Refocusing of electrons after one cyclotron period: how the spot responds to field, energy, source width and tilt

Setting and conventions

A model electron column holds a magnetic lens whose field B is uniform and points along +z from the source plane to the observation plane, a distance L away. An electron of charge −e (e > 0) and mass m moves non-relativistically, with spin and all other forces left out. Its axial speed v sets the flight time t = L/v. The transverse motion in the xy plane has the Hamiltonian H = (p + eA)²/2m. Define

ωc = eB/m, θ = ωc t/2, ℓ² = ħ/(eB), ρ = r − r′.

The propagator from r′ to r in time t is

K = [m ωc / (4π i ħ sin θ)] · exp[(i m ωc/4ħ) cot θ · ρ²] · exp[−(ie/ħ) ∫ A·dl],

with the line integral taken along the straight line from r′ to r.

Why this is the propagator

Take the gauge A = (B/2)(−y, x). The line integral is then (B/2)(x′y − y′x), and the kinetic momentum p + eA acting on K gives P K, with

P = (m ωc/2)(cot θ · ρ + ẑ × ρ).

Here P² = (m ωc/2)² ρ²/sin²θ and ∇·P = m ωc cot θ. Hence

H K = (P² − iħ ∇·P) K/2m = [m ωc² ρ²/(8 sin²θ) − (iħωc/2) cot θ] K.

The time derivative iħ ∂K/∂t gives the same bracket. As t → 0, K becomes the free propagator, which tends to δ(r − r′). Both conditions on a propagator are met for 0 < θ < π.

Setting r = r′ and t = −iħ/kT, with k here the Boltzmann constant, and integrating over an area containing N_φ = eB·area/h flux quanta gives

Z = N_φ / [2 sinh(ħωc/2kT)] = N_φ Σ exp[−(n + ½)ħωc/kT], n = 0, 1, 2, …

The levels are therefore (n + ½)ħωc. After one period Tc = 2π/ωc every level has acquired the factor −1, so any transverse state returns to itself apart from that sign. This is the refocusing, at θ = π. It also gives K(t + Tc) = −K(t), which extends the formula beyond the first period.

The question

The field is 0.1 T and the axial energy is E = 1000 eV. The source emits a Gaussian packet centred on the axis, with rms width σ = 5 nm along each transverse axis. The observation plane is placed at the first refocus, L = vTc, and stays there. Predict the sign and size of the response to each change, made separately:

(a) The field rises by 1 %.
(b) The axial energy rises by 1 %.
(c) The source is widened to 200 nm, and the field step of (a) is then repeated.
(d) The packet is launched at 0.02 rad to the axis, with its speed unchanged.

The response formula

Let the initial packet be proportional to exp[−r′²/(4σ²) + iqx′], where ħq = m u and u is the mean transverse velocity, along x. The mean of A over the centred packet is zero, so this identification holds. Write a = m ωc/4ħ and γ = 1/(4σ²) − i a cot θ. The integral of K times the packet over r′ is Gaussian and proportional to exp[−w²/(4γ)], with

w = (q, 0) − 2a[cot θ · (x, y) + (y, −x)].

The density peaks where w = 0, and squaring the modulus gives its width. The results are

centre: x₀ = (2u/ωc) sin θ cos θ, y₀ = (2u/ωc) sin²θ
rms width per axis: s² = σ² cos²θ + (ℓ²/σ)² sin²θ

The second line can be written s² − σ² = (ℓ⁴/σ² − σ²) sin²θ. Everything needed for the predictions is in these lines and in

θ = eBL/(2mv), v = √(2E/m).

Prediction by reasoning

(a) A stronger field turns the electron past θ = π. The sign of the width change is the sign of ℓ − σ. Here ℓ = 81.1 nm exceeds σ, so the spot grows. To first order sin θ has magnitude π times the fractional field change, so the added term ℓ²|sin θ|/σ is about 41.4 nm. A weaker field also widens the spot, because sin²θ does not depend on the sign of the phase error.

(b) A faster electron arrives before its turn is complete. Since θ varies as 1/√E, an energy step produces half the phase error of an equal fractional field step, to first order. The spot grows again, with an added term about half as large.

(c) At θ = π the width equals that of the source, whatever σ is. The widened source has σ > ℓ, so the response to a field error changes sign: the spot shrinks. The shrinkage is of second order in the phase error.

(d) If the axial speed were held fixed, tilt would not move the refocused spot, because sin θ = 0. With the total speed fixed, a tilt α lowers the axial speed to v cos α. The electron arrives late, at θ = π/cos α, and has begun a second turn. The centre therefore moves toward the side of the tilt. With u = v sin α and a phase error πα²/2 to leading order, the displacement is Lα³/2.

Calculation

The reference values are v = 1.88 × 10⁷ m/s, Tc = 357 ps and L = 6.70 mm. The reference spot width is 5 nm.

(a) Put θ = π(1 + f), where f is the fractional field change, and divide ℓ² by 1 + f. The width becomes s = 41.2 nm. For a field reduced by the same fraction it is 42.1 nm. The second value is larger because the weaker field has the larger ℓ².

(b) Put θ = π/√(1 + g), where g is the fractional energy change, and keep ℓ². The width becomes s = 21.1 nm. Raising the field by the factor √(1 + g), that is by 0.499 %, restores θ = π and with it the original width.

The spot widens for a change of either sign, and away from the minimum the field curve climbs about twice as steeply as the energy curve. Plotted is the rms width s against the fractional change of one quantity, with the other held at its reference value (0.1 T or 1000 eV), the source width at σ = 5 nm and the observation plane at the first refocus of the reference beam.

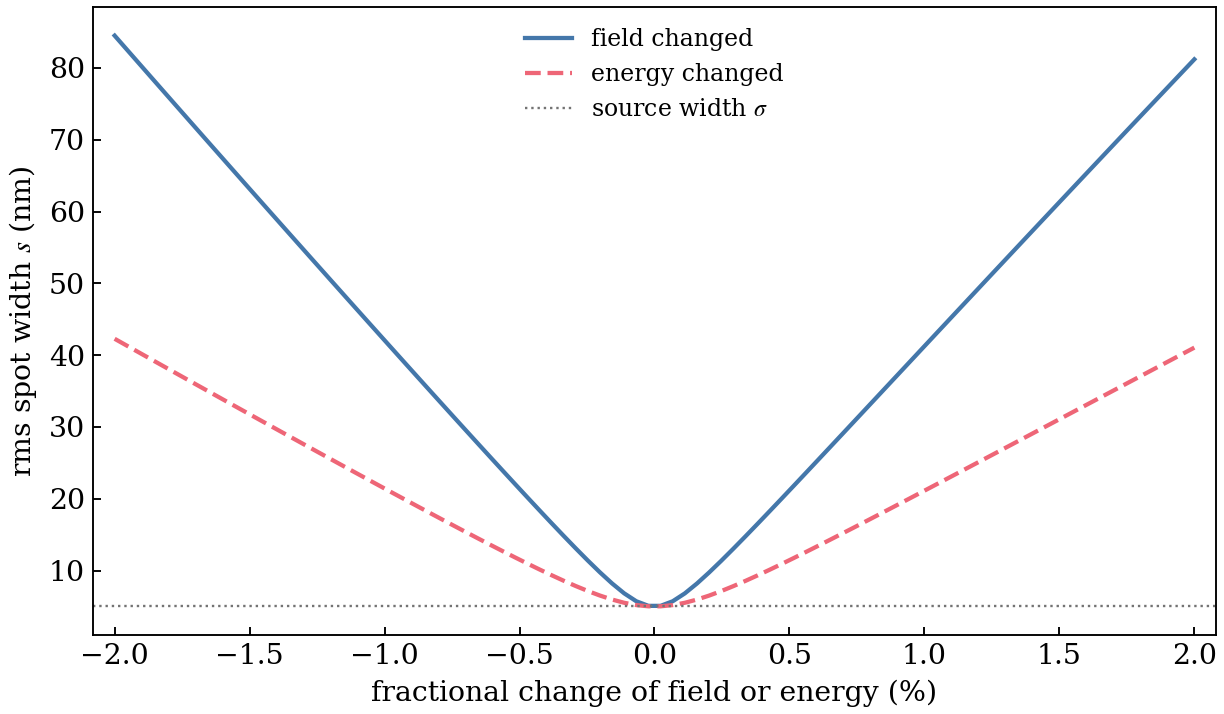

(c) With the wide source and the field step of (a), the width falls by 0.0961 nm from 200 nm. The sign is opposite to that in (a), as predicted.

(d) Put θ = π/cos α and u = v sin α. The centre moves by √(x₀² + y₀²) = (2u/ωc)|sin θ| = 26.8 nm. The estimate Lα³/2 gives 26.8 nm. The width is 5.07 nm, so the displacement exceeds the rms width. Doubling a small tilt multiplies the displacement by eight, to leading order.

Result for the column

Field and energy enter the focusing phase through B/√E, so a drift in one can be cancelled by the other. For a source narrower than ℓ, a phase error widens the spot; for one wider than ℓ, it narrows the spot. Tilt at fixed speed acts through the later arrival and displaces the spot as the cube of the angle, to leading order.